Dear colleague,

In the model below, a threshold map made Gaussian by many oxide charges has an effective threshold equal to its mean. Add gate grains in unequal fractions and this fails. I treat a channel that has both.

PREMISES

The channel is infinite and isotropic. At small drain bias j = gE, where E is minus the gradient of the quasi-Fermi potential, with div j = 0 and curl E = 0. At fixed gate bias g = g₀ exp(−V/v), with g₀ uniform and v = nkT/q. The effective values follow from ⟨j⟩ = gₑ⟨E⟩ and gₑ = g₀ exp(−Vₑ/v), where ⟨ ⟩ is an area average.

The map is V = U + u. The charges give u, an isotropic Gaussian map of zero mean whose correlations die out with distance. The grains give U: V₁ on an area fraction p, and V₂ = V₁ + D on the rest, with D > 0. The grains are discs of widely separated sizes. The map u is independent of them and varies over lengths much shorter than the smallest disc.

The temperature is 300 K. Assumed model values are n = 1.2, V₁ = 0.30 V, D = 0.20 V and p = 0.7. They give v = 31.0 mV.

WRONG ATTEMPT (its conclusion is false)

(i) The deviation w = V − V̄ from the mean V̄ has zero mean.
(ii) Hence −w has the same statistics as w.
(iii) Duality then gives Vₑ = V̄ = pV₁ + (1 − p)V₂ = 0.360 V.

THE SYMPTOM

Let the V₂ discs cover a small fraction r = 1 − p. The attempt predicts

ln(gₑ/g₁) = −rD/v,

where g₁ = g₀ exp(−V₁/v). This grows without bound as D grows. Yet a disc of conductance h in a medium g has an inner field 2g/(g + h) times the applied one. To first order in the area fraction r,

gₑ = g + 2rg(h − g)/(h + g).

With g = g₁ and h/g = exp(−D/v), this becomes

ln(gₑ/g₁) = −2r tanh(D/2v).

Its magnitude never exceeds 2r, even for insulating discs. For the model values the coefficient of −r is 1.99, while the attempt gives 6.45.

THE FAULTY LINE

It is (ii). Zero mean does not imply sign symmetry. The third central moment of V is

p(1 − p)(2p − 1)D³,

since the independent Gaussian part adds nothing to it. A sign reversal of w reverses this moment, so for unequal non-zero fractions w and −w differ statistically.

MENDED DERIVATION

Step 1: the charges. Within a region of uniform U, write g = G exp(−u/v), with G = g₀ exp(−U/v). Let R be a quarter turn in the plane, and define

E′ = Rj/G,  j′ = G RE.

In two dimensions the turn exchanges curl-free and divergence-free fields, so E′ is curl-free and j′ is divergence-free. They obey j′ = (G²/g)E′, and their averages obey ⟨j′⟩ = (G²/gₑ)⟨E′⟩. The turned problem therefore has local conductance G exp(+u/v) and effective conductance G²/gₑ.

A Gaussian map of zero mean is fixed by its covariance, which is the same for u and −u. Both problems thus have the same effective conductance: gₑ = G²/gₑ, so gₑ = G. The charges leave the threshold at U, whatever their variance.

Step 2: the grains. By step 1 and the separation of lengths, the two grain types act as uniform conductances g₁ and g₂ = g₀ exp(−V₂/v). Build the pattern in stages, starting from g₁ everywhere. At each stage, randomly placed discs much larger than all earlier ones replace a small area fraction dτ, a share p of them of type 1. The disc formula gives

dg = 2g [p(g₁ − g)/(g₁ + g) + (1 − p)(g₂ − g)/(g₂ + g)] dτ.

The starting material survives on a fraction exp(−τ), so the area fractions tend to p and 1 − p. The bracket falls as g rises, is positive at g₂ and negative at g₁. Hence g tends to the one root of the bracket.

Set a = D/2v, s = 2p − 1 and g = x g₀ exp[−(V₁ + V₂)/2v]. The root condition becomes

x² − 2s x sinh a − 1 = 0,

whose positive solution is ln x = asinh(s sinh a). Therefore

Vₑ = (V₁ + V₂)/2 − v asinh(s sinh a).

For small r = 1 − p this reproduces the slope −2 tanh a found above. At p = 1/2 it gives the mean.

SIZE OF THE ERROR

Since V̄ = (V₁ + V₂)/2 − sD/2, the attempt errs by

V̄ − Vₑ = v[asinh(s sinh a) − sa].

For the model channel Vₑ = 0.328 V, so the wrong threshold is too high by 31.8 mV, and the conductance inferred from it is too low by a factor of 2.79. With the oxide charges alone, p = 1 and the error is zero.

The effective threshold is plotted against the area fraction p, as derived and as the wrong attempt gives it, with V₁ = 0.30 V, D = 0.20 V, n = 1.2 and a temperature of 300 K held fixed. The two curves meet only at p = 0, 1/2 and 1. Between these points the derived Vₑ lies above the mean when the V₂ grains are in the majority, and below it when the V₁ grains are.

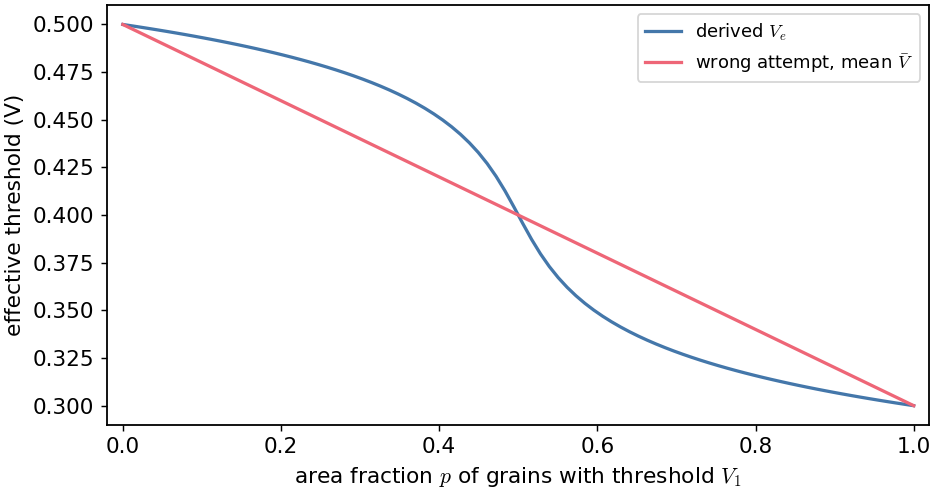

